# Solution key: speedup of parallel-replica dynamics for a Cu vacancy island

## Question

A vacancy island on Cu(001) is simulated at 400 K with $M=$ 1000 replicas. Each cycle has three stages.

1. **Correlation.** After an escape, the escaping replica alone is followed for a time $t_c$ in its new state.
2. **Dephasing.** The final snapshot is copied to all replicas, which evolve separately for a time $t_d$. These trajectories are discarded and add nothing to the simulated clock.
3. **Parallel stage.** All replicas run at equal speed until the first one escapes, after a time $\tau$. The clock advances by $M\tau$.

Find the speedup $S$, the long-run ratio of simulated time to running time. Running time is measured as the trajectory time that one replica integrates while the cycle proceeds.

**Premises.** Every visited state has the same escape rate $k$. The correlation stage ends with a snapshot drawn from the quasi-stationary distribution (QSD), and cycles in which a second escape interrupts that stage are excluded. Communication costs no time.

**Model island.** The island has a closed configuration C and an open configuration O. It hops between them at rate $r$ in both directions, and it escapes from O at rate $q$. Both rates have the form $\nu e^{-E/k_BT}$, with assumed prefactor $\nu=$ 10¹³ s⁻¹ and assumed barriers $E_r=$ 0.25 eV and $E_q=$ 0.45 eV. The stage times are also assumed: $t_d=$ 500 ps and $t_c=$ 500 ps. All numerical results below belong to this model.

## An attempt that is wrong

**This attempt is wrong. Its answer must not be used.**

1. The snapshot at the end of the correlation stage is copied to all $M$ replicas, and the parallel clock starts at once.
2. Escape is exponential at rate $k$, so each replica survives to time $t$ after copying with probability $e^{-kt}$.
3. The first escape among $M$ replicas therefore has rate $Mk$ and mean time $1/(Mk)$. The clock advances by $1/k$ on average.
4. Dephasing is unnecessary, so $t_d=0$ and

$$S_{\text{wrong}}=\frac{1/k+t_c}{1/(Mk)+t_c}.$$

For the model island this gives $S_{\text{wrong}}=$ 158.

## The symptom

The mean waiting time of the island is a property of the island, so it cannot depend on the number of replicas. The attempt fails this test.

**Survival probabilities.** Let $p_C$ and $p_O$ be the probabilities of finding an unescaped island in C and O. They obey

$$\dot p_C=-rp_C+rp_O,\qquad \dot p_O=rp_C-(r+q)p_O .$$

The two decay rates are the roots of $\lambda^2-(2r+q)\lambda+rq=0$:

$$k=r+\frac q2-\sqrt{r^2+\frac{q^2}{4}},\qquad g=r+\frac q2+\sqrt{r^2+\frac{q^2}{4}} .$$

The polynomial equals $rq>0$ at $\lambda=0$ and $-r^2<0$ at $\lambda=r$, hence $k<r<g$. The slow mode, normalised to unit total probability, is the QSD. Its weights are

$$w_C=\frac{r}{2r-k},\qquad w_O=\frac{r-k}{2r-k},\qquad \rho\equiv\frac{w_C}{w_O}=\frac{r}{r-k}.$$

An island that starts in C cannot escape at $t=0$. Its survival probability therefore satisfies $S_C(0)=1$ and $S_C'(0)=0$, which fixes the amplitudes of the two exponentials:

$$S_C(t)=\frac{g e^{-kt}-k e^{-gt}}{g-k}=e^{-kt}\left[1+\delta\left(1-e^{-\gamma t}\right)\right],\qquad \gamma=g-k,\quad \delta=\frac{k}{g-k}.$$

A start drawn from the QSD decays purely as $e^{-kt}$, so $w_CS_C+w_OS_O=e^{-kt}$. This gives

$$S_O(t)=e^{-kt}\left[1-\rho\delta\left(1-e^{-\gamma t}\right)\right].$$

**Clock advance without dephasing.** All copies start in the same configuration, C with probability $w_C$ or O with probability $w_O$. Given that configuration, their later motions are independent. The mean clock advance is

$$\Theta_M=M\int_0^\infty\left(w_CS_C^M+w_OS_O^M\right)dt .$$

One copy gives $\Theta_1=1/k$. For two copies, the terms linear in $\delta$ cancel in the average, and $w_C+w_O\rho^2=\rho$. Hence

$$\Theta_2=\frac1k+2\rho\delta^2\int_0^\infty\left(e^{-kt}-e^{-gt}\right)^2dt .$$

The integral is

$$\frac1{2k}-\frac2{k+g}+\frac1{2g}=\frac{(g-k)^2}{2kg(k+g)},$$

and therefore

$$\Theta_2=\frac1k+\frac{\rho k}{g(k+g)}>\frac1k .$$

A second processor has lengthened the apparent waiting time of the same island. That is the symptom.

The sign is the same for every $M\ge2$. The function $x^M$ is strictly convex for $x\ge0$, and $S_C>S_O$ for $t>0$. Jensen's inequality then gives

$$w_CS_C^M+w_OS_O^M>\left(w_CS_C+w_OS_O\right)^M=e^{-Mkt},$$

so $\Theta_M>1/k$.

## The faulty line

The fault is in **line 2**. The law $e^{-kt}$ holds for a replica whose starting configuration is distributed according to the QSD. Immediately after copying, each replica sits in one known configuration. Given the snapshot, its distribution is a single point, not the QSD.

A snapshot in C exposes the fault directly: the total escape rate of its $M$ copies is zero at $t=0$, whereas lines 2 and 3 assign it the value $Mk$.

Drawing the snapshot itself from the QSD does not repair the line. The average over snapshots restores $e^{-kt}$ for one replica, but the $M$ replicas share one starting point and are not independent draws. Line 3 needs independent draws.

## The mended derivation

**Step 1: why the QSD gives an exponential law.** Let $T_e$ be the escape time of a replica started from the QSD. By definition of the QSD, a replica that has survived to time $t$ is again distributed according to the QSD. Therefore

$$P(T_e>t+s)=P(T_e>t)\,P(T_e>s).$$

For a finite, nonzero escape rate $k$, the decreasing solution with $P(T_e>0)=1$ is $P(T_e>t)=e^{-kt}$.

**Step 2: what dephasing must deliver.** The time $t_d$ is taken long enough that the parallel stage starts from $M$ independent draws from the QSD. Then

$$P(\tau>t)=\left(e^{-kt}\right)^M=e^{-Mkt},\qquad \langle\tau\rangle=\frac1{Mk}.$$

The clock advance $M\tau$ exceeds $t$ with probability $e^{-Mk(t/M)}=e^{-kt}$. It thus has the whole waiting-time distribution of a single island, not merely its mean.

**Step 3: the time balance of one cycle.**

| Stage | Mean simulated time | Mean running time |
|---|---|---|
| Correlation | $t_c$ | $t_c$ |
| Dephasing | $0$ | $t_d$ |
| Parallel | $1/k$ | $1/(Mk)$ |

**Step 4: the long-run ratio.** The cycles are independent, with identical distributions and finite means. By the law of large numbers, the ratio of accumulated times tends to the ratio of the means:

$$\boxed{S=\frac{1/k+t_c}{1/(Mk)+t_d+t_c}}$$

**Step 5: when the speedup approaches $M$.** Put $x=Mk(t_d+t_c)$. Then

$$1-\frac SM=\frac{k\left[Mt_d+(M-1)t_c\right]}{1+x}.$$

For $M\ge2$ we have $M/2\le M-1<M$, so the numerator lies between $x/2$ and $x$:

$$\frac{x}{2(1+x)}\le1-\frac SM\le\frac{x}{1+x}.$$

Hence $S/M\to1$ if and only if $x\to0$. Near-ideal speedup requires $Mk(t_d+t_c)\ll1$: the overhead must be short compared with the mean time to the first escape among all replicas.

At fixed $k$, $t_d$ and $t_c$, adding replicas drives the speedup towards the ceiling

$$S_\infty=\frac{1/k+t_c}{t_d+t_c}.$$

## Size of the error for the model island

At 400 K the mean waiting time is $1/k=$ 93.6 ns, and the mean time to the first escape among 1000 dephased replicas is $1/(Mk)=$ 93.6 ps. The internal relaxation time is $1/\gamma=$ 70.6 ps.

**Error in the speedup.** The two formulas differ by the factor

$$\frac{S_{\text{wrong}}}{S}=1+\frac{t_d}{1/(Mk)+t_c}.$$

| Quantity | Value |
|---|---|
| Wrong speedup $S_{\text{wrong}}$ | 158 |
| Correct speedup $S$ | 86.0 |
| Overstatement, $S_{\text{wrong}}/S-1$ | 84.2 % |
| Overhead parameter $x=Mk(t_d+t_c)$ | 10.7 |
| Parallel efficiency $S/M$ | 8.60 % |
| Ceiling $S_\infty$ | 94.1 |

Since $x$ exceeds 1, the lower bound of Step 5 places $S$ below three quarters of $M$.

The correct speedup stays close to the ideal line $S=M$ for few replicas, then bends over towards the ceiling $S_\infty$. It is plotted against $M$ together with $S_{\text{wrong}}$ for the model island at 400 K, with $t_c=$ 500 ps in both formulas and $t_d=$ 500 ps in the correct one. The two formulas nearly agree at small $M$, but the wrong one levels off at a higher value.

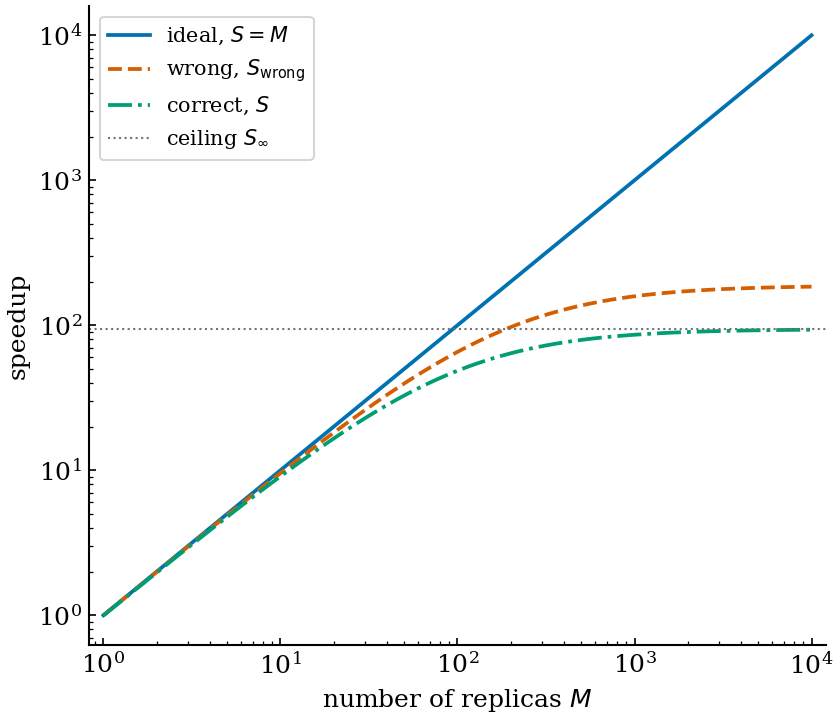

**Error in the clock.** A run that really omits dephasing also reports false times. With $u=Mkt$, copies of a snapshot in configuration $X$ advance the clock on average by

$$\Theta_X=\frac1k\int_0^\infty e^{-u}\left[1+\varepsilon_X\left(1-e^{-\gamma u/(Mk)}\right)\right]^M du .$$

Without dephasing, $\varepsilon_C=\delta$ and $\varepsilon_O=-\rho\delta$. Call these values $\delta_X$. For replicas conditioned to survive a dephasing time $t_d$, the survival probability is $S_X(t_d+t)/S_X(t_d)$. This has the same form, with

$$\varepsilon_X=\frac{\delta_Xe^{-\gamma t_d}}{1+\delta_X\left(1-e^{-\gamma t_d}\right)} .$$

| Snapshot | Clock advance without dephasing (ns) | Clock advance after dephasing (ns) |
|---|---|---|
| C | 147.43 | 93.60 |
| O | 62.40 | 93.53 |
| QSD average | 104.95 | 93.56 |
| Required, $1/k$ | 93.56 | 93.56 |

Averaged over snapshots, the parallel-stage clock of the undephased run is too large by 12.2 %. After dephasing, the larger relative deviation of the C and O entries from $1/k$ is 0.036 %. This residual measures how closely the assumed $t_d$ meets the premise of Step 2.

**Final answer.** The speedup is $S=$ 86.0, not 158.